# Accelerator smoothing against depletion

## Problem

A copper front grows near its limiting current with adsorbed SPS, bis(3-sulfopropyl) disulfide, as accelerator. Treat it as a model system in which depletion of copper ions makes protrusions grow faster. All the parameters below are assumed, and $g$ is taken as independent of wavelength.

| Quantity | Value |
|---|---|
| speed of the flat front, $V$ | 5 nm/s |
| steady accelerator coverage, $\theta$ | 0.5 |
| speed gained per unit coverage, $v_1$ | 8 nm/s |
| speed gained per unit height, $g$ | 0.05 s⁻¹ |
| relaxation rate of coverage, $L$ | 0.1 s⁻¹ |

1. Which ripple wavelengths decay?
2. At what rates do ripples of 200 nm and 600 nm decay or grow?
3. Stronger depletion raises $g$ to an assumed 0.12 s⁻¹, with the other parameters unchanged. What happens to the 200 nm ripple?

## Solution

**Linear model.** Let $h(x,t)$ be the height above the moving flat front and $\phi(x,t)$ the deviation of coverage from $\theta$. Keep terms of first order in $h$ and $\phi$. The speed then gives

$$\partial_t h = g h + v_1\phi .$$

Accelerator stays on the surface and moves along its normal. At small slope its sideways velocity is $-V\,\partial_x h$, so conservation adds $V\theta\,\partial_x^2 h$ to the rate of change of coverage. With relaxation,

$$\partial_t\phi = V\theta\,\partial_x^2 h - L\phi .$$

At crests $\partial_x^2 h<0$, so the curvature term acts to lower $\phi$ there, and with it the contribution $v_1\phi$ to their speed.

**Criterion.** Insert $h,\phi\propto e^{ikx+st}$, with $k=2\pi/\lambda$. Then $(s-g)h=v_1\phi$ and $(s+L)\phi=-V\theta k^2h$, which combine to

$$s^2+(L-g)s+Vv_1\theta k^2-gL=0 .$$

The roots have sum $g-L$ and product $Vv_1\theta k^2-gL$. Two real roots are both negative exactly when their sum is negative and their product positive. A complex pair has a positive product and real part $(g-L)/2$. Hence, for positive parameters, the ripple decays exactly when

$$L>g\quad\text{and}\quad k^2>\frac{gL}{Vv_1\theta}.$$

**1. Wavelengths.** The first condition holds, since 0.1 s⁻¹ exceeds 0.05 s⁻¹. For the second,

- $gL$ = (0.05 s⁻¹)(0.1 s⁻¹) = 0.00500 s⁻²
- $Vv_1\theta$ = (5 nm/s)(8 nm/s)(0.5) = 20 nm²/s²

Their ratio is $k_c^2$ = 2.50 × 10⁻⁴ nm⁻², so $\lambda_c=2\pi/k_c$ = 397 nm. **Ripples shorter than 397 nm decay.**

**2. Rates.** Here $L-g$ = 0.0500 s⁻¹.

- At 200 nm the product of the roots is 0.0147 s⁻². The discriminant $(L-g)^2-4(Vv_1\theta k^2-gL)$ is negative, so the ripple oscillates while its envelope **decays at** $(L-g)/2$ = **0.0250 s⁻¹**.
- At 600 nm the product is −0.00281 s⁻². It is negative, so one root is positive:

$$s_+=\tfrac12\left[-(L-g)+\sqrt{(L-g)^2-4(Vv_1\theta k^2-gL)}\right].$$

This ripple **grows at 0.0336 s⁻¹**.

**3. Stronger depletion.** The wavelength limit becomes 257 nm, so the 200 nm ripple still meets the second condition. It fails the first, because $g>L$. The discriminant is again negative, and the ripple oscillates with an envelope that **grows at** $(g-L)/2$ = **0.0100 s⁻¹**. Coverage now relaxes too slowly to damp the oscillation, although the product of the roots is positive.

The plot below shows the larger real part of the two roots $s$ against wavelength for both values of $g$, with $V$ = 5 nm/s, $\theta$ = 0.5, $v_1$ = 8 nm/s and $L$ = 0.1 s⁻¹ held fixed. At $g$ = 0.05 s⁻¹ the curve is flat and negative at short wavelengths, then rises steeply through zero at $\lambda_c$ = 397 nm. At $g$ = 0.12 s⁻¹ it stays above zero throughout, so shortening the ripple no longer makes it decay.

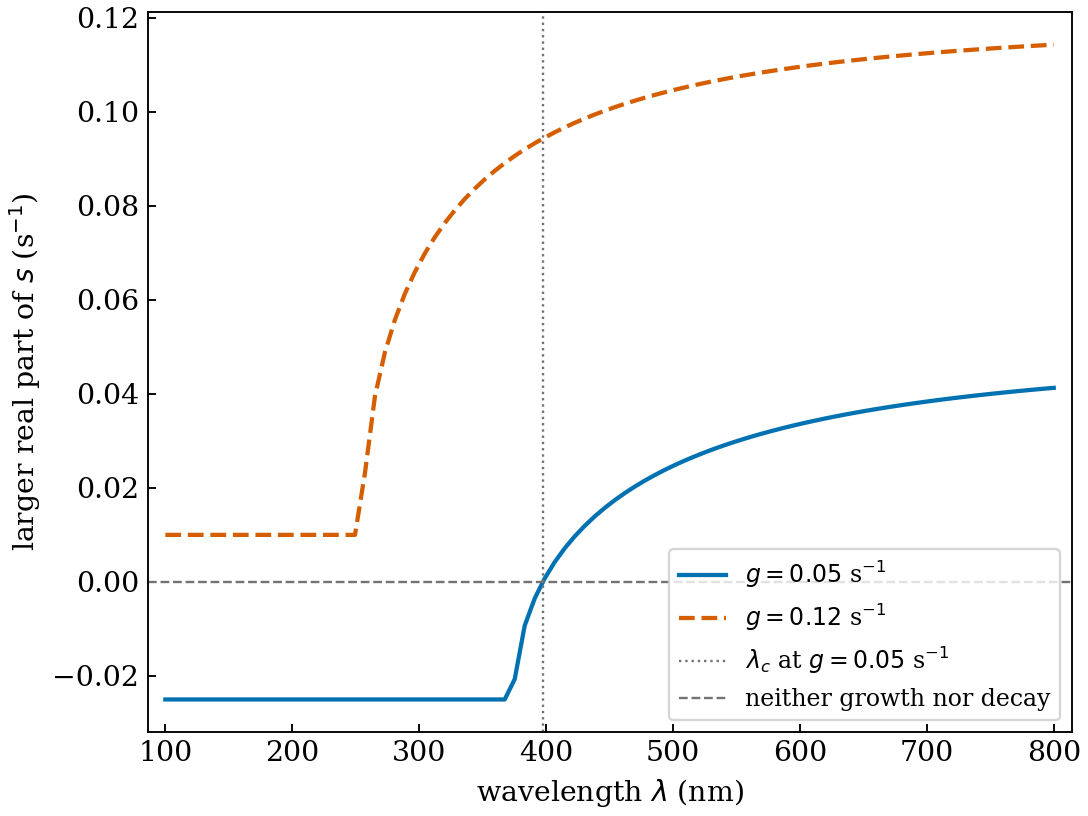

